The tetrahedral order parameter of the Si–Si network in vitreous silica: normalisation and limits

1. Definition and result

Take an atomistic model of a vitreous SiO₂ gate oxide, given as a list of atomic positions. Keep the Si positions and drop the O positions. For a chosen Si site, find its four nearest Si sites; it is a premise that this choice of four is unambiguous. Let u₁, u₂, u₃, u₄ be the unit vectors from the chosen site towards these neighbours. The angle ψᵢⱼ is measured at the central Si site between uᵢ and uⱼ, so it is an Si–Si–Si angle, and its cosine is

cᵢⱼ = cos ψᵢⱼ = uᵢ·uⱼ.

Four neighbours form six pairs. The tetrahedral order parameter of the site is

q = 1 − (3/8) Σ (cᵢⱼ + 1/3)²,

where Σ without further marks runs over the six pairs i < j. The distances to the neighbours do not enter once the four have been chosen.

Three statements fix the scale of q:

(a) q ≤ 1, with q = 1 if and only if the four directions point to the corners of a regular tetrahedron.
(b) If the four directions are independent and each is uniformly distributed over the sphere, then ⟨q⟩ = 0.
(c) q ≥ −3, with q = −3 if and only if all four directions coincide.

Two derivations follow. The first treats the six angles pair by pair. The second replaces the angles by one vector and one tensor that describe the four directions together.

2. First derivation: pair by pair

Perfect order. Each term (cᵢⱼ + 1/3)² is a square, so the sum is at least zero and q ≤ 1. Equality requires cᵢⱼ = −1/3 for all six pairs, which is an angle of 109.47°.

Such a set of directions exists. Take

u₁ = (1, 1, 1)/√3, u₂ = (1, −1, −1)/√3, u₃ = (−1, 1, −1)/√3, u₄ = (−1, −1, 1)/√3.

Every pair has the scalar product (1 − 1 − 1)/3 = −1/3.

Conversely, let all six cosines be −1/3. The squared distance between the tips of two unit vectors is

|uᵢ − uⱼ|² = 2 − 2cᵢⱼ = 8/3

for every pair. Four points in space with equal mutual distances are the corners of a regular tetrahedron. All four tips lie at unit distance from the central site, so that site is the centre of the tetrahedron. This proves (a).

Random directions. Consider one pair and use uᵢ as the polar axis for uⱼ. The area element on the unit sphere is sin ψ dψ dφ, and with c = cos ψ its magnitude is dc dφ. A uniformly distributed direction therefore has a cosine c that is uniformly distributed between −1 and 1, with probability density 1/2. Hence

⟨(c + 1/3)²⟩ = (1/2) ∫ (c + 1/3)² dc, from c = −1 to c = 1
= (1/6) [(4/3)³ − (−2/3)³]
= (1/6) (64/27 + 8/27)
= 4/9.

The mean of a sum is the sum of the means, whether or not the terms are independent of each other. The six pairs give 6 · 4/9 = 8/3, and

⟨q⟩ = 1 − (3/8)(8/3) = 0.

This proves (b). It also shows where the prefactor comes from. In the form q = 1 − K Σ (cᵢⱼ + 1/3)², the requirement ⟨q⟩ = 0 for random directions gives K = 1/(6 · 4/9) = 3/8.

Lower bound. Since −1 ≤ c ≤ 1, the quantity c + 1/3 lies between −2/3 and 4/3. Its square is at most 16/9, and this value is reached at c = 1 alone. Therefore

q ≥ 1 − (3/8) · 6 · (16/9) = 1 − 4 = −3.

Equality requires all six cosines to equal 1, which means that all four directions coincide. Four coincident directions do give six cosines of 1, so the bound is reached. This proves (c).

3. Second derivation: one vector and one tensor

Rewriting q. Define the vector sum of the directions and their orientation tensor,

S = Σᵢ uᵢ, T = Σᵢ uᵢuᵢᵀ,

where Σᵢ runs over the four neighbours and uᵢuᵢᵀ is the 3 × 3 matrix of products of components. Each uᵢuᵢᵀ has trace 1, so Tr T = 4. Split off the isotropic part of T with the 3 × 3 unit matrix E:

A = T − (4/3)E, Tr A = 0.

The vector S measures how one-sided the neighbours are. The tensor A measures how unevenly their axes are spread, and it does not change when a direction is reversed.

Both quantities are related to the pair cosines. Multiplying out the double sums and separating the four terms with i = j gives

|S|² = 4 + 2 Σ cᵢⱼ,
Tr T² = 4 + 2 Σ cᵢⱼ².

The sum in the definition of q becomes

Σ (cᵢⱼ + 1/3)² = Σ cᵢⱼ² + (2/3) Σ cᵢⱼ + 6/9
= (Tr T² − 4)/2 + (|S|² − 4)/3 + 2/3
= (1/2) Tr T² + (1/3)|S|² − 8/3.

Because A has zero trace, Tr T² = Tr A² + 3 · (4/3)² = Tr A² + 16/3. Half of 16/3 cancels the constant −8/3, and

Σ (cᵢⱼ + 1/3)² = (1/2) Tr A² + (1/3)|S|².

Multiplication by 3/8 gives the form used from here on:

q = 1 − D − B, with D = |S|²/8 and B = (3/16) Tr A².

Perfect order. A is real and symmetric, so Tr A² is the sum of the squares of its entries. Both D and B are therefore at least zero, and q ≤ 1. Equality requires S = 0 and A = 0.

To see which arrangement this is, write the four directions as the rows of a 4 × 3 matrix U, and let e be the column (1, 1, 1, 1)ᵀ. The condition A = 0 reads UᵀU = (4/3)E: the three columns of U are mutually orthogonal, and each has squared length 4/3. The condition S = 0 reads Uᵀe = 0: the columns are orthogonal to e. The three columns multiplied by √(3/4), together with e/2, are thus an orthonormal basis of four-dimensional space. Completeness of this basis states that

(3/4) UUᵀ + (1/4) eeᵀ = the 4 × 4 unit matrix.

The entry i, j of UUᵀ is cᵢⱼ. For i ≠ j the equation reads (3/4)cᵢⱼ + 1/4 = 0, so cᵢⱼ = −1/3 for every pair. These scalar products fix the four vectors up to a rotation or reflection, and they are those of the directions from the centre of a regular tetrahedron to its corners. For those directions S = 0 and A = 0, so q = 1 is reached.

Random directions. For a uniformly distributed direction u, symmetry under reversal gives ⟨u⟩ = 0. Symmetry under rotation makes ⟨uuᵀ⟩ a multiple of E, and its trace of 1 fixes ⟨uuᵀ⟩ = E/3.

In |S|² the four terms with i = j give 4. The terms with i ≠ j average to ⟨uᵢ⟩·⟨uⱼ⟩ = 0 by independence. Hence ⟨|S|²⟩ = 4 and ⟨D⟩ = 1/2.

For the tensor, write A = Σᵢ aᵢ with aᵢ = uᵢuᵢᵀ − E/3, so that ⟨aᵢ⟩ = 0. The cross terms again average to zero by independence, and each direct term is

Tr aᵢ² = 1 − 2/3 + 1/3 = 2/3.

Hence ⟨Tr A²⟩ = 4 · 2/3 = 8/3 and ⟨B⟩ = (3/16)(8/3) = 1/2. The result is

⟨q⟩ = 1 − 1/2 − 1/2 = 0.

One-sidedness and uneven axes each take half of the order away.

Lower bound. By the triangle inequality |S| ≤ 4, so D ≤ 16/8 = 2. The eigenvalues λ₁, λ₂, λ₃ of T are not negative, because xᵀTx = Σᵢ (x·uᵢ)² ≥ 0 for every vector x. Their sum is 4, so

Tr T² = λ₁² + λ₂² + λ₃² ≤ (λ₁ + λ₂ + λ₃)² = 16.

It follows that Tr A² ≤ 16 − 16/3 = 32/3 and B ≤ (3/16)(32/3) = 2. Together,

q ≥ 1 − 2 − 2 = −3.

Equality requires |S| = 4, which holds if and only if all four unit vectors are equal to a single u. Then T = 4uuᵀ and Tr T² = 16, so B reaches its bound as well.

4. What each route assumes

Both routes assume four unit vectors in three-dimensional space. Statements (a) and (c) need no probability and no property of silica.

For the random mean, the first route assumes that the cosine of every pair is uniformly distributed between −1 and 1. This follows if the two directions of each pair are independent and at least one of them is uniform on the sphere. No joint property of three or four directions is used.

The second route also assumes independence within each pair, but it needs just two averages of each direction: ⟨u⟩ = 0 and ⟨uuᵀ⟩ = E/3. This is a weaker condition on the single direction. Let each direction be drawn independently, with equal probabilities, from the six choices ±x, ±y, ±z. Both averages have the required values, so ⟨q⟩ = 0. The cosine is now 1 with probability 1/6, −1 with probability 1/6 and 0 with probability 2/3. Direct summation gives

(1/6)(16/9) + (1/6)(4/9) + (2/3)(1/9) = 4/9,

in agreement. A mean of zero therefore does not prove that the directions are uniformly distributed.

5. A distorted model site

The following Si positions, relative to the central Si site, are made up to exercise the formulas. They describe a model site.

Neighbour 1: (2.2, 1.2, 1.8) Å
Neighbour 2: (1.4, -2.2, -1.6) Å
Neighbour 3: (-2.2, 1.0, -2.0) Å
Neighbour 4: (-1.2, -1.9, 2.2) Å

Divide each vector by its length and form the six scalar products:

Pair 1–2: c = −0.258, ψ = 105.0°
Pair 1–3: c = −0.748, ψ = 138.4°
Pair 1–4: c = −0.0989, ψ = 95.7°
Pair 2–3: c = −0.217, ψ = 102.5°
Pair 2–4: c = −0.106, ψ = 96.1°
Pair 3–4: c = −0.371, ψ = 111.8°

The pair formula gives Σ (cᵢⱼ + 1/3)² = 0.299 and q = 0.888. Pair 1–3 alone supplies more than half of the sum.

The second form gives D = 0.0502 and B = 0.0620, and 1 − D − B = 0.888 is the same q. Here B exceeds D, so the uneven spread of the axes costs more order than the one-sidedness does.

6. Reading a value of q

Equal q, different distortion. Place four neighbours at the corners of a square around the central site. Four cosines are 0 and two are −1, so the sum is 4 · 1/9 + 2 · 4/9 = 4/3 and q = 1/2. Now take a regular tetrahedron and reverse one direction. Three cosines stay at −1/3 and three become 1/3, so the sum is 3 · 4/9 = 4/3 and again q = 1/2. The two parts separate the cases: the square has D = 0 and B = 1/2, while the reversed direction gives D = 1/2 and B = 0. Recording D and B beside q keeps this information.

The order parameter q and its parts D and B are plotted against the angle θ through which one direction of a regular tetrahedron is turned, with the other three directions held fixed. At first B takes away more order than D; q is lowest where the two curves cross, and it then rises to 1/2 at full reversal, where B has vanished and D alone remains. Over part of the range, the same q therefore occurs at two different angles, with different D and B.

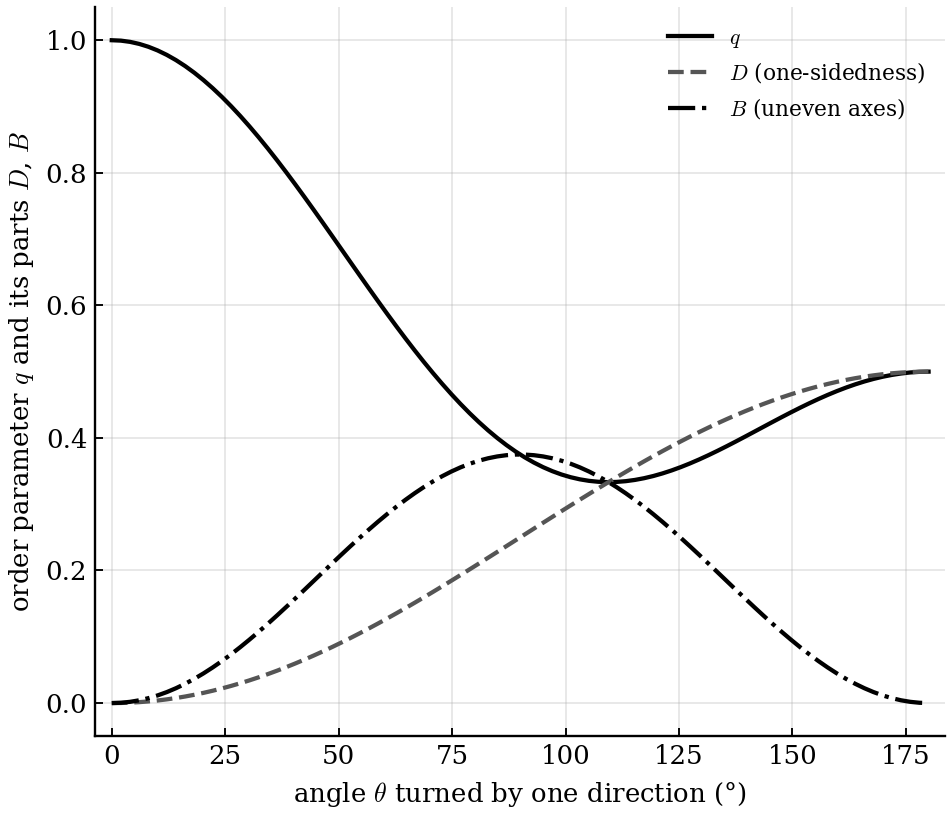

Scatter of random sites. Let the four directions be mutually independent and uniform. Two cosines that share a direction, such as c₁₂ and c₁₃, are independent: for any fixed u₁ they are independent and uniform, with a distribution that does not depend on u₁. Cosines without a shared direction are independent as well. The variances of the six terms therefore add. With ⟨c²⟩ = 1/3, ⟨c⁴⟩ = 1/5 and vanishing odd averages,

⟨(c + 1/3)⁴⟩ − (4/9)² = 1/5 + 2/9 + 1/81 − 16/81 = 1/5 + 1/27,

Var q = 6 · (3/8)² · (1/5 + 1/27) = 1/5.

The standard deviation is 0.447. The value zero thus belongs to the average over random sites, and single sites scatter about it.

A check on position data. Suppose that the four neighbours are at the same distance r from the central site and that no two of them are closer to each other than r. The law of cosines gives 2r²(1 − c) ≥ r², so c ≤ 1/2. On the interval from −1 to 1/2 the largest value of (c + 1/3)² is (5/6)² = 25/36, and

q ≥ 1 − (3/8) · 6 · (25/36) = −9/16.

Under these two premises, a computed q below −9/16 reveals an error in the positions or in the neighbour search.